# How much of the tail does a statistical blockade filter lose?

A full circuit simulation returns the read margin $M$ of an SRAM cell. A surrogate $\hat M$, linear in the device-parameter deviations, estimates it. The filter computes $\hat M$ for each random candidate and sends a candidate to full simulation when the estimate looks bad enough.

## Conventions

Let each loss be counted positive when the margin falls below its mean:

$$T=\frac{\mu_M-M}{\sigma_M},\qquad S=\frac{\mu_{\hat M}-\hat M}{\sigma_{\hat M}} .$$

Both have mean 0 and variance 1. The premise is that $(S,T)$ is jointly normal with correlation $r$, where $|r|<1$. Write $q=\sqrt{1-r^2}$, and let $\varphi$ and $\Phi$ be the standard normal density and distribution function.

The filter passes $S>c$ and blocks $S\le c$. A "true $z$-sigma cell" has $T=z$. Conditioning on $T=z$ means conditioning on $z\le T<z+\delta$ and letting $\delta\to0$.

The result to derive is

$$m(z)=P(S\le c\mid T=z)=\Phi\!\left(\frac{c-rz}{\sqrt{1-r^2}}\right),\qquad P(S>c)=\Phi(-c).$$

**Predict first.** Does a cell with true loss $z$ have a surrogate loss centred on $z$, or on something else? Keep your answer for the end of Route 1.

## Route 1: split off an independent residual

Try to write $S$ as a multiple of $T$ plus a part that knows nothing about $T$.

**Predict.** Which multiple of $T$ must be subtracted from $S$ to leave zero covariance with $T$?

Since $\operatorname{Cov}(S-aT,T)=r-a$, the multiple is $a=r$. The variance of what remains is

$$\operatorname{Var}(S-rT)=1-2r^2+r^2=q^2 .$$

Define the scaled residual

$$E=\frac{S-rT}{q}.$$

It has mean 0, variance 1 and zero covariance with $T$. The pair $(E,T)$ is a linear image of a jointly normal pair, so it is jointly normal. For jointly normal variables, zero covariance implies independence. Therefore

$$S=rT+qE,\qquad E\sim N(0,1)\ \text{independent of }T .$$

**Predict.** What happens to the distribution of $E$ once you learn that $T=t$?

Nothing, by independence. At $T=t$ the cell is blocked when $rt+qE\le c$, that is, when $E\le(c-rt)/q$. The probability of this is $\Phi((c-rt)/q)$. Over the slab $z\le T<z+\delta$, the miss probability is an average of this continuous function of $t$. As $\delta\to0$ the average tends to

$$m(z)=\Phi\!\left(\frac{c-rz}{q}\right).$$

For the simulated fraction, $rT+qE$ is a sum of independent normal variables with total variance $r^2+q^2=1$. Hence $S\sim N(0,1)$ and $P(S>c)=1-\Phi(c)=\Phi(-c)$.

The first prediction is now settled: the surrogate loss of a true $z$-sigma cell is centred on $rz$, with standard deviation $q$.

## Route 2: invert a characteristic function

This route uses neither a residual nor the independence theorem. It starts from the joint characteristic function. The combination $uS+vT$ is normal with mean 0 and variance $u^2+2ruv+v^2$, so

$$\psi(u,v)=\mathbb E\,e^{iuS+ivT}=\exp\!\left[-\tfrac12\left(u^2+2ruv+v^2\right)\right].$$

Setting $u=0$ gives $e^{-v^2/2}$, so $T$ has density $\varphi$. Let $k(u\mid t)=\mathbb E[e^{iuS}\mid T=t]$. Averaging over $T$ gives

$$\psi(u,v)=\int_{-\infty}^{\infty}e^{ivt}\,\varphi(t)\,k(u\mid t)\,dt .$$

**Predict.** You know $\psi$ and want $k$ at $t=z$. Which operation isolates it?

An inverse Fourier transform in $v$ alone does. It applies because $\varphi k$ is integrable in $t$ and $\psi$ is integrable in $v$:

$$\varphi(z)\,k(u\mid z)=\frac{e^{-u^2/2}}{2\pi}\int_{-\infty}^{\infty}e^{-v^2/2-bv}\,dv,\qquad b=ru+iz .$$

Inversion fixes $k$ for almost every $z$, and we take the version continuous in $z$.

For real $b$, completing the square gives $\int e^{-v^2/2-bv}dv=\sqrt{2\pi}\,e^{b^2/2}$. Both sides are entire functions of $b$, so the equality extends to complex $b$. With $b^2=r^2u^2+2iruz-z^2$,

$$\varphi(z)\,k(u\mid z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}\exp\!\left[irzu-\tfrac12(1-r^2)u^2\right].$$

The prefactor is $\varphi(z)$ and cancels:

$$k(u\mid z)=\exp\!\left[irzu-\tfrac12(1-r^2)u^2\right].$$

**Predict.** Which distribution has this characteristic function?

It is the normal distribution with mean $rz$ and variance $1-r^2$. A characteristic function determines its distribution uniquely. Averaging $k(u\mid t)$ over the slab and letting $\delta\to0$ gives $k(u\mid z)$, so Lévy's continuity theorem makes this the limiting distribution in the convention above. Its probability below $c$ is

$$m(z)=\Phi\!\left(\frac{c-rz}{\sqrt{1-r^2}}\right).$$

Setting $v=0$ in $\psi$ gives $e^{-u^2/2}$. Thus $S$ is standard normal and $P(S>c)=\Phi(-c)$.

## What each route assumes

**Both routes** take the candidates from the distribution in which $r$ and the standardisation are defined. The surrogate and the threshold are fixed before the candidates are drawn.

**Route 1** uses joint normality to turn zero covariance into independence. After that, the miss formula needs two facts: $E$ is standard normal, and $E$ is independent of $T$. If these are taken as premises, the derivation of $m(z)$ also works for a non-normal $T$ that has positive probability in every slab at $z$. Normality of $T$ enters again in the step to $\Phi(-c)$. Division by $q$ requires $|r|<1$ from the start.

**Route 2** uses the complete joint characteristic function, Fourier inversion, uniqueness and Lévy's theorem. Normality of $T$ enters in the inversion itself. The formula for $k$ remains valid at $r=\pm1$, where the conditional distribution shrinks to the point $rz$. The condition $|r|<1$ is needed when the probability is written with $q$ in a denominator.

## From one cell to the tail, and to the speed-up

The formula for $m(z)$ concerns cells at $T=z$. The missed fraction of the whole tail $T>z$ is the average

$$\ell(z)=P(S\le c\mid T>z)=\frac{1}{\Phi(-z)}\int_z^\infty\varphi(t)\,\Phi\!\left(\frac{c-rt}{q}\right)dt .$$

**Predict.** For $0<r<1$, is $\ell(z)$ larger or smaller than $m(z)$?

It is smaller. The factor $\Phi((c-rt)/q)$ decreases with $t$, so every cell beyond $z$ has a lower miss probability than a cell at $z$.

For the speed-up, let one full simulation cost 1 and one surrogate evaluation cost $\kappa$. Without the filter, $N$ candidates cost $N$. With it, their expected cost is $N[\kappa+\Phi(-c)]$. The ratio is

$$G=\frac{1}{\kappa+\Phi(-c)},$$

which becomes $1/\Phi(-c)$ when $\kappa=0$.

## Read-margin example

Take a model surrogate with $r$ = 0.95 and $z$ = 3, and an assumed cost $\kappa$ = 0.001. Then $rz$ = 2.85 and $q$ = 0.312.

**Predict.** You want cells at $T=z$, so you set $c=z$. Do you catch most of them?

No. For $z>0$ and $0<r<1$,

$$\frac{z-rz}{q}=z\sqrt{\frac{1-r}{1+r}}>0,$$

so more than half of them are blocked. To meet a chosen miss probability $m$, solve the formula for the threshold instead:

$$c=rz+q\,\Phi^{-1}(m).$$

For $m$ = 0.01 this gives $c$ = 2.12. The table compares four thresholds.

| Choice | $c$ | $m(z)$ | $\ell(z)$ | $\Phi(-c)$ | $1/\Phi(-c)$ | $G$ |
|---|---|---|---|---|---|---|
| chosen low threshold | 2 | 0.00324 | 8.24 × 10⁻⁴ | 0.0228 | 44.0 | 42.1 |
| target $m$ | 2.12 | 0.0100 | 0.00277 | 0.0169 | 59.3 | 56.0 |
| $c=rz$ | 2.85 | 0.500 | 0.254 | 0.00219 | 457 | 314 |
| $c=z$ | 3 | 0.685 | 0.401 | 0.00135 | 741 | 426 |

Reading down the table, a higher threshold buys speed, measured by $G$, by discarding more of the tail, measured by $\ell(z)$.

Threshold $c$ runs along the horizontal axis of the plot, with $r$ = 0.95 and $z$ = 3 held fixed; the vertical axis is logarithmic. As $c$ rises, the simulated fraction $\Phi(-c)$ falls while both miss probabilities climb, with $\ell(z)$ always below $m(z)$.

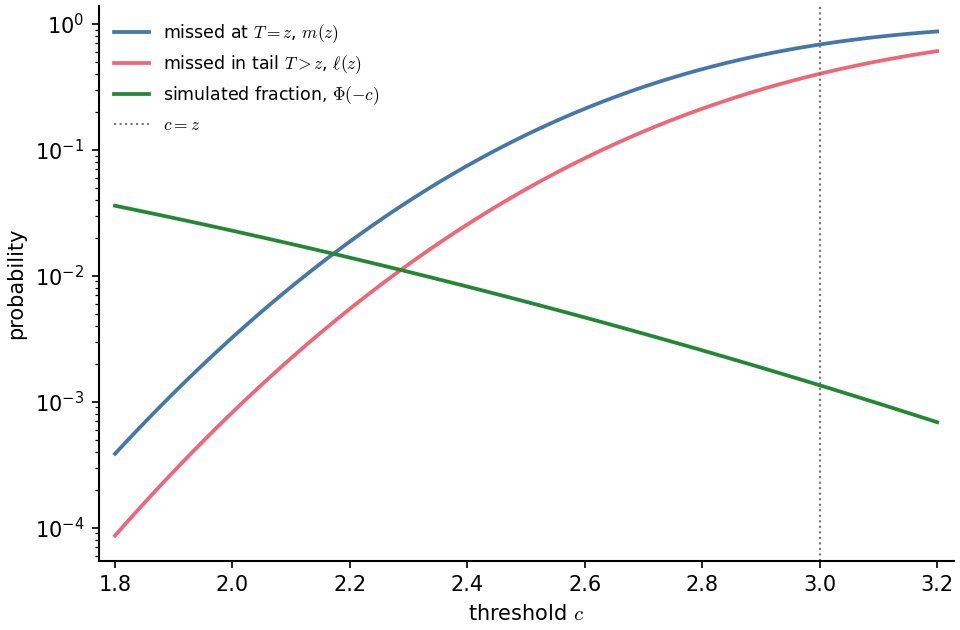

